\section*{Does the exponential etch law of phosphosilicate glass survive atom by atom?}

A planar phosphosilicate glass with 4 percent phosphorus by weight (counted as the element) is etched by hydrogen fluoride vapour at 40 percent relative humidity. Take the silicon products to leave as gas, while all phosphorus stays behind as a nonvolatile acid. The acid holds water, and the water speeds up the etching. With etch rate $v_0+\kappa L_w$, where $L_w$ is the thickness of the held water, I am told that the etched depth is
\begin{equation}
d(t)=\frac{v_0}{\beta}\left(e^{\beta t}-1\right),\qquad
\beta=\kappa V_w n_P\,\frac{a}{1-a},
\label{eq:claim}
\end{equation}
with water activity $a$, molar volume of water $V_w$ and $n_P$ moles of phosphorus per volume of glass. Two things bother me. Why does $a/(1-a)$ appear, and not simply $a$? And the derivation treats phosphorus as a smooth continuum, although it is released one atom at a time. Is there a model with single atoms in which the exponential still holds exactly?

\section*{Answer}

Yes. One column of glass cells, each with one phosphorus atom, is enough. Its depth is random, but its \emph{mean} depth obeys \eqref{eq:claim} exactly, from the first atom on. The reason is that the removal rate is linear in the number of atoms already released.

\subsection*{Premises and the continuum law}

I use these premises:
\begin{itemize}
\item Temperature and hydrogen fluoride pressure are constant, and $v_0$ and $\kappa$ are constants.
\item Each phosphorus atom becomes one undissociated acid molecule, which stays where it was released.
\item The residue is an ideal solution of acid and water alone, in equilibrium with the water vapour. The vapour is ideal and the humidity refers to the surface temperature, so $a$ equals the relative humidity.
\item $L_w$ is the volume of held water per area. The volume of the acid itself is not counted.
\item There is no residue at $t=0$.
\end{itemize}

In an ideal solution the activity of water is its mole fraction. With $N_w$ water molecules and $N_P$ acid molecules,
\begin{equation}
a=\frac{N_w}{N_w+N_P}\quad\Longrightarrow\quad \frac{N_w}{N_P}=\frac{a}{1-a}.
\label{eq:raoult}
\end{equation}
This settles the first doubt: $a$ is the number of water molecules per molecule of solution, whereas the etch law needs the number per molecule of acid.

Etching to depth $d$ leaves $n_P d$ moles of acid per area, so
\begin{equation}
L_w=V_w n_P\frac{a}{1-a}\,d,\qquad \frac{\mathrm{d}d}{\mathrm{d}t}=v_0+\beta d .
\label{eq:ode}
\end{equation}
With $d(0)=0$ this gives \eqref{eq:claim}. Now for the version with atoms.

\subsection*{One acid molecule and its water}

Let one acid molecule hold $n=0,1,2,\dots$ water molecules, and let each added water molecule cost the same free energy as in pure liquid water. The chemical potential of water in the vapour lies $k_BT\ln a$ above that of the liquid, which is a negative amount for $a<1$. The grand canonical weight of the state $n$ is therefore $a^n$, and the mean number of water molecules is
\begin{equation}
m=\frac{\sum_{n\ge 0} n\,a^n}{\sum_{n\ge 0}a^n}
=\frac{a/(1-a)^2}{1/(1-a)}=\frac{a}{1-a}.
\label{eq:ladder}
\end{equation}
A single acid molecule with a ladder of equal steps thus reproduces the ratio \eqref{eq:raoult}. At $a=0.4$ it holds $m=0.667$ water molecules on average.

\subsection*{One column of glass}

Let $c_P$ be the number of phosphorus atoms per volume of glass. Cut the glass into cubes of edge $h=c_P^{-1/3}$, so that each cube contains one phosphorus atom, and look at a single column of cubes. Its state is the number $N$ of cubes removed, and its depth is $Nh$.

After $N$ removals the column carries $N$ acid molecules. Let water exchange with the vapour be fast compared with the removal of a cube, so that the rate depends on the mean water content. With volume $v_w$ per water molecule,
\begin{equation}
L_w=\frac{N m v_w}{h^2}.
\end{equation}
The next cube goes with probability per time
\begin{equation}
k_N=\frac{v_0+\kappa L_w}{h}=\nu+\beta N,\qquad
\nu=\frac{v_0}{h},\qquad
\beta=\frac{\kappa m v_w}{h^3}=\kappa v_w c_P\frac{a}{1-a}.
\label{eq:rates}
\end{equation}
Since $v_w=V_w/N_A$ and $c_P=N_A n_P$, where $N_A$ is the Avogadro constant, this $\beta$ is the one in \eqref{eq:claim}.

\subsection*{Closed solution}

The probability $P_N(t)$ of having lost $N$ cubes obeys
\begin{equation}
\frac{\mathrm{d}P_N}{\mathrm{d}t}=k_{N-1}P_{N-1}-k_NP_N,\qquad P_N(0)=\delta_{N0},
\label{eq:master}
\end{equation}
with $P_{-1}=0$. Write $r=\nu/\beta$ and $q=1-e^{-\beta t}$. The solution is
\begin{equation}
P_N(t)=\frac{\Gamma(N+r)}{\Gamma(r)\,N!}\,(1-q)^r q^N .
\label{eq:nb}
\end{equation}
To check it, use $\dot q=\beta(1-q)$. The logarithmic time derivative of \eqref{eq:nb} is
\begin{equation}
-\beta r+\beta N\frac{1-q}{q}=-k_N+\frac{\beta N}{q},
\end{equation}
and the ratio of neighbouring probabilities gives $k_{N-1}P_{N-1}/P_N=\beta N/q$. The two sides of \eqref{eq:master} agree.

For the mean, multiply \eqref{eq:master} by $N$ and sum. All sums converge, because $P_N$ falls as $q^N$ times a power of $N$, with $q<1$. Each removal raises $N$ by one, hence
\begin{equation}
\frac{\mathrm{d}\langle N\rangle}{\mathrm{d}t}=\langle k_N\rangle=\nu+\beta\langle N\rangle
\quad\Longrightarrow\quad
\langle N\rangle=\frac{\nu}{\beta}\left(e^{\beta t}-1\right).
\label{eq:mean}
\end{equation}
Multiplication by $h$ turns $\nu$ into $v_0$:
\begin{equation}
h\langle N\rangle=\frac{v_0}{\beta}\left(e^{\beta t}-1\right)=d(t).
\end{equation}
The cell size has dropped out. No large number of atoms was needed.

\subsection*{Numbers}

The phosphorus density follows from the weight fraction $w$, the glass density $\rho$ and the atomic mass $m_P$ as $c_P=w\rho/m_P$. For a model glass I take an assumed density of 2.2~g/cm$^3$, and for water an assumed volume of 0.03~nm$^3$ per molecule. Then $c_P=1.71$~nm$^{-3}$ and $h=0.836$~nm.

For the kinetics I take an assumed initial rate $v_0=0.1$~nm/s and an assumed slope $\kappa=0.05$~s$^{-1}$. The growth time is then $1/\beta=584$~s. Since the mean rate is $v_0e^{\beta t}$, it doubles every $(\ln 2)/\beta=405$~s. These times, and the table below, belong to the model with its assumed parameters.

\begin{center}
\begin{tabular}{rrrrr}
$t$ (s) & $v_0t$ (nm) & $\langle N\rangle$ & $h\langle N\rangle$ (nm) & $\sigma$ (nm)\\
\hline
60 & 6.0 & 7.6 & 6.3 & 2.4\\
300 & 30.0 & 46.9 & 39.2 & 7.4\\
600 & 60.0 & 125.2 & 104.7 & 15.6
\end{tabular}
\end{center}

The second column is the depth without acceleration, and the fourth is both the column's mean depth and the continuum depth. At the last time the held water has the equivalent thickness $L_w=3.58$~nm. The last column is the standard deviation of the depth of one column, derived next.

\subsection*{What the continuum law leaves out}

The single column has a spread, which \eqref{eq:claim} does not contain. A removal changes $N^2$ by $2N+1$, so the variance obeys
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\operatorname{Var}N=2\beta\operatorname{Var}N+\langle k_N\rangle,
\qquad \langle k_N\rangle=\nu e^{\beta t},
\end{equation}
and, starting from zero,
\begin{equation}
\operatorname{Var}N=\frac{\nu}{\beta}\,e^{\beta t}\left(e^{\beta t}-1\right)=\langle N\rangle e^{\beta t},
\qquad \sigma=h\sqrt{\langle N\rangle e^{\beta t}} .
\label{eq:var}
\end{equation}
Without acceleration the variance would equal the mean. The factor $e^{\beta t}$ arises because a column that happens to be ahead carries more acid and so gains further.

The plot below shows the mean depth $d(t)$, the depths one standard deviation $\sigma$ of a single column above and below it, and the unaccelerated depth $v_0t$, for the model glass with 4 percent phosphorus by weight at 40 percent relative humidity, with $v_0=0.1$ nm/s and $\kappa=0.05$ s$^{-1}$. The mean bends upward away from the straight line, while the spread about it widens with time.

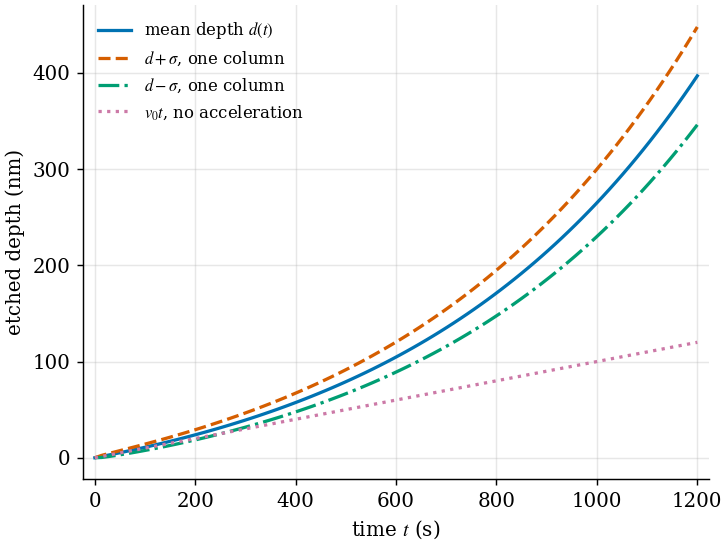

Now take a patch of $M$ columns and let the acid spread evenly over it. If $S$ cubes have gone in total, each column loses its next cube at the rate $\nu+\beta S/M$, and the whole patch loses one at the rate
\begin{equation}
M\left(\nu+\beta\frac{S}{M}\right)=M\nu+\beta S .
\end{equation}
This is the one-column problem with $\nu$ replaced by $M\nu$. The mean and the variance of $S$ are therefore $M$ times those of $N$. The average depth $Sh/M$ has the mean $d(t)$ for every $M$, and its standard deviation is $\sigma/\sqrt{M}$. For $M=2500$ columns at $t=600$~s that is 0.31~nm. As $M\to\infty$ at fixed $t$ the spread vanishes, and \eqref{eq:claim} holds for the patch depth itself and not just for its mean.

\subsection*{Fixed time is not fixed depth}

The exact agreement concerns the mean depth at a given time. The mean time to reach a given depth is a different average. The wait in state $k$ has mean $1/k_k=1/(\nu+\beta k)$, so the removal of $N$ cubes takes on average
\begin{equation}
\langle T_N\rangle=\sum_{k=0}^{N-1}\frac{1}{\nu+\beta k}
=\frac{\psi(r+N)-\psi(r)}{\beta},
\label{eq:time}
\end{equation}
where $\psi$ is the digamma function. Solving \eqref{eq:claim} for the time at depth $Nh$ gives instead
\begin{equation}
t_N=\int_0^N\frac{\mathrm{d}x}{\nu+\beta x}=\frac1\beta\ln\left(1+\frac{N}{r}\right).
\end{equation}
The integrand decreases, so each term of the sum exceeds the integral over the corresponding unit interval, and $\langle T_N\rangle>t_N$. For $N=100$ the model gives $\langle T_N\rangle=521.5$~s and $t_N=519.1$~s. If you simulate single columns, average their depths at equal times to recover the exponential. Averaging their times at equal depths gives \eqref{eq:time}.

\subsection*{Back to your two doubts}

The factor $a/(1-a)$ is the mean number of water molecules held by one acid molecule, and \eqref{eq:ladder} gives it for a single molecule. The exponential does not rest on smearing out the phosphorus. It rests on a removal rate that is linear in the amount of retained acid. If either $\kappa$ or $a$ tends to zero, $\beta$ tends to zero too, and the mean depth returns to $v_0t$.